POINT-DEFECT BUDGET FOR STRAIN-FREE OXIDE PRECIPITATION

Lecturer: An oxide precipitate in silicon sits in a cavity cut out of the crystal lattice, and point defects do the cutting. Let V be a vacancy, I a silicon self-interstitial and O_i a dissolved oxygen atom on an interstitial position. For every oxygen atom that precipitates, b vacancies are absorbed and g self-interstitials are emitted, with b and g zero or positive. The volume per lattice site of stress-free silicon is v_Si, and the volume per SiO2 unit of stress-free oxide is v_ox, both at the anneal temperature. The defects are taken as so dilute that they leave v_Si unchanged.

PROBLEM 1. COUNTING SITES

One SiO2 unit forms while n_V vacancies are absorbed and n_I self-interstitials are emitted. How many lattice sites does the cavity cover?

Solution

Student: One. The unit contains one silicon atom, and that atom came from one site.

Lecturer: That holds if no other atom leaves and no empty site joins. Let the cavity cover N sites, with m of them occupied at the start. Each of the m atoms either ends up in the oxide or leaves as a self-interstitial, so m = 1 + n_I. The other N − m sites were empty, and they are the absorbed vacancies, so N − m = n_V. Adding the two equations gives

N = 1 + n_I + n_V.

Student: Absorbing a vacancy adds nothing to the oxide, while emitting an interstitial expels a real atom. Why do they count the same?

Lecturer: Compare the end states. With n_I = 1 and n_V = 0, two occupied sites lose one atom. With n_I = 0 and n_V = 1, one occupied site merges with one empty site. Both cavities cover two sites and hold one silicon atom.

Student: And the two oxygen atoms?

Lecturer: They came from interstitial positions, so they bring no sites. They do set the bookkeeping: one SiO2 unit takes two oxygen atoms, hence n_V = 2b and n_I = 2g. The reaction is

2 O_i + (1 + 2g) Si + 2b V → SiO2 + 2g I,

and the cavity covers N = 1 + 2(b + g) sites per SiO2 unit.

PROBLEM 2. THE STRAIN-FREE CONDITION

Find the value of b + g for which the oxide fits its cavity without strain. Evaluate it for a model amorphous oxide with assumed volumes v_Si = 0.020 nm³ and v_ox = 0.045 nm³.

Solution

Lecturer: The cavity has the volume N v_Si when the surrounding silicon is stress-free. The oxide has the volume v_ox when it is stress-free. Both can be stress-free together if the two volumes agree:

[1 + 2(b + g)] v_Si = v_ox.

Solving for the sum, which I call s, gives

s = b + g = (v_ox/v_Si − 1)/2.

For the model oxide v_ox/v_Si = 2.25 and s = 0.625.

Student: I would have said 1.25. The oxide needs that many extra sites.

Lecturer: Per SiO2 unit, yes. Per oxygen atom it is half of that, because the unit contains two oxygen atoms.

Student: You matched one unit to one cavity. A precipitate is a whole sphere, so perhaps the shape changes the count.

Lecturer: Count the sphere as a whole. Let its volume be v. The region once had v/v_Si lattice sites, and it now holds v/v_ox silicon atoms. The difference, v/v_Si − v/v_ox, is the number of vacancies absorbed plus interstitials emitted. The sphere contains 2v/v_ox oxygen atoms. Dividing the first number by the second cancels v and returns (v_ox/v_Si − 1)/2. The shape never entered.

Student: What if no point defects are absorbed or emitted at all?

Lecturer: Then b + g = 0 and the cavity is one site per SiO2 unit. The stress-free model oxide would be 125 percent larger in volume than its cavity, so oxide and silicon could not both be free of stress.

PROBLEM 3. WHY THE SUM MATTERS

Vacancies and self-interstitials can annihilate in pairs or be created in pairs. Show what strain-free precipitation does to the concentrations C_I and C_V in a region that exchanges no point defects with its surroundings.

Solution

Student: Pair creation looks like a loophole. The crystal makes a vacancy and an interstitial, the precipitate takes the vacancy, and nothing has to be emitted.

Lecturer: The interstitial partner is still in the crystal. Let J be the number of oxygen atoms precipitating per volume and time, and let K be the net rate of pair annihilation, negative when creation wins. Then

dC_I/dt = gJ − K,
dC_V/dt = −bJ − K.

Subtracting removes K:

d(C_I − C_V)/dt = (b + g) J = sJ.

Integrating over an anneal in which the concentration ΔO of oxygen precipitates gives

Δ(C_I − C_V) = s ΔO.

Student: Suppose the precipitate starts on vacancies and switches to emission later. Then b and g change with time.

Lecturer: Their sum stays at s as long as growth is strain-free, so the integral is the same. Your loophole has b = s and g = 0, and it leaves the same surplus of interstitials over vacancies as direct emission does.

PROBLEM 4. THE PRICE OF A SURPLUS

Let S_X be the concentration of species X divided by its equilibrium value. For oxygen, equilibrium means coexistence with a flat, strain-free oxide while S_I = S_V = 1. How large must S_O be for the oxide to grow when self-interstitials are supersaturated? Treat all three species as dilute and ideal, and let pair reactions be in local equilibrium.

Solution

Student: S_O > 1. That is what supersaturated means.

Lecturer: That threshold was defined with both point defects at equilibrium. Away from it, each dilute species has a chemical potential shifted by kT ln S_X, where k is the Boltzmann constant and T the absolute temperature. Precipitating one oxygen atom removes one O_i and b vacancies and adds g interstitials. The free energy changes by

ΔG = −kT (ln S_O + b ln S_V − g ln S_I).

Growth requires ΔG < 0.

Student: Then I choose g = 0. The interstitial term vanishes, and the surplus costs nothing.

Lecturer: Local equilibrium of the pair reaction means C_I C_V keeps its equilibrium value, so S_I S_V = 1. Hence ln S_V = −ln S_I: where interstitials are in surplus, vacancies are scarce by the same factor. Inserting this gives

ΔG = −kT [ln S_O − (b + g) ln S_I],

and growth requires

S_O > S_I^s.

The split between b and g has dropped out again. For an assumed S_I = 3, the model oxide needs S_O above 1.99.

Student: So emitted interstitials can stop the growth that produced them?

Lecturer: Yes, if they stay. At fixed S_O, strain-free growth stops once S_I reaches S_O^(1/s). For the model oxide the exponent 1/s is 1.60. Continued growth therefore needs a sink that keeps S_I below this value.

The oxygen supersaturation needed for growth climbs from 1 as self-interstitials accumulate, so a precipitate at fixed S_O starts above the curve and stops growing where rising S_I brings it onto the curve. Plotted is the threshold S_O = S_I^s for the model oxide, with v_Si = 0.020 nm³ and v_ox = 0.045 nm³ held fixed. The vertical line marks the assumed S_I = 3.

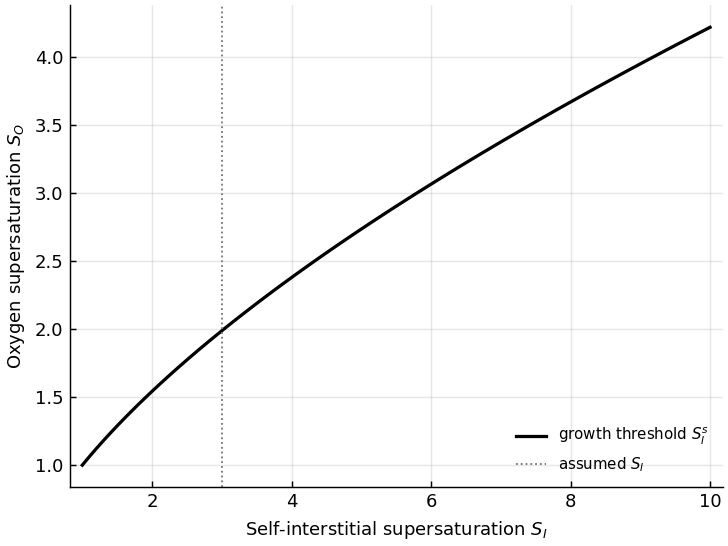

PROBLEM 5. A WAFER ANNEALED AT 1050 °C

The bulk of a wafer loses 2 × 10¹⁷ cm⁻³ of interstitial oxygen at 1050 °C, all of it to strain-free oxide. The wafer is 0.775 mm thick. Under each face lies a denuded zone with an assumed depth of 0.025 mm, in which no oxide forms. The bulk starts with an assumed surplus of vacancies over interstitials of C_0 = 10¹⁴ cm⁻³, and the denuded zones start with no surplus of either kind. The wafer ends with C_I = C_V everywhere. Use the model volumes of Problem 2. Find the point-defect demand, the part the initial vacancies can cover, and the fate of the remainder if the two faces are the sinks and share it equally.

Solution

Student: The demand is s ΔO = 1.25 × 10¹⁷ cm⁻³. Half as many SiO2 units form as oxygen atoms vanish, but s is already counted per oxygen atom, so I do not halve again.

Lecturer: Correct. Now the initial vacancies.

Student: They can cover at most C_0, which is a fraction C_0/(s ΔO) = 8.00 × 10⁻⁴ of the demand. That is below 1 percent. Averaged over the anneal, b = C_0/ΔO = 5.00 × 10⁻⁴ and g = s − b = 0.6245, if I book any vacancy from pair creation as an emitted interstitial.

Lecturer: Problem 3 justifies that booking. In the bulk, C_I − C_V starts at −C_0, gains s ΔO from precipitation and has to end at zero. The sinks must therefore take

Q = s ΔO − C_0 = 1.25 × 10¹⁷ cm⁻³

self-interstitials from the bulk.

Student: Why not multiply Q by the full thickness of the wafer?

Lecturer: The denuded zones form no oxide, so they have no demand. Interstitials cross them on the way to the surface. With d the wafer thickness and z the zone depth, the producing thickness is d − 2z, and each face receives Q(d − 2z)/2 = 4.53 × 10¹⁵ atoms per cm². If these atoms join the crystal there, each adds the volume v_Si, and the face grows outward by

h = Q v_Si (d − 2z)/2 = 0.906 nm.

Student: I want a check that does not use s.

Lecturer: Use the oxide volume. The precipitates fill the fraction φ = ΔO v_ox/2 = 4.50 × 10⁻⁶ of the bulk. That volume once had φ/v_Si sites per bulk volume, and ΔO/2 silicon atoms remain in it as oxide. The difference, less the C_0 sites that were already empty, is the number of atoms that left. It equals Q, and it gives the same h.

Student: The temperature has not appeared anywhere.

Lecturer: It sets the energy scale. At 1050 °C, kT = 114 meV. If S_I is held at the assumed value 3 of Problem 4, the surplus costs s kT ln S_I = 78.3 meV per precipitated oxygen atom. The oxygen supersaturation has to pay this through kT ln S_O, which again means S_O above 1.99.

Student: So the budget for this wafer is 0.625 point defects per oxygen atom, and nearly all of it leaves as silicon atoms.

Lecturer: For the assumed volumes and the assumed vacancy surplus, yes. For other volumes the budget follows from b + g = (v_ox/v_Si − 1)/2, on the same premises: SiO2 as the product, dilute defects, and oxide and silicon both free of stress.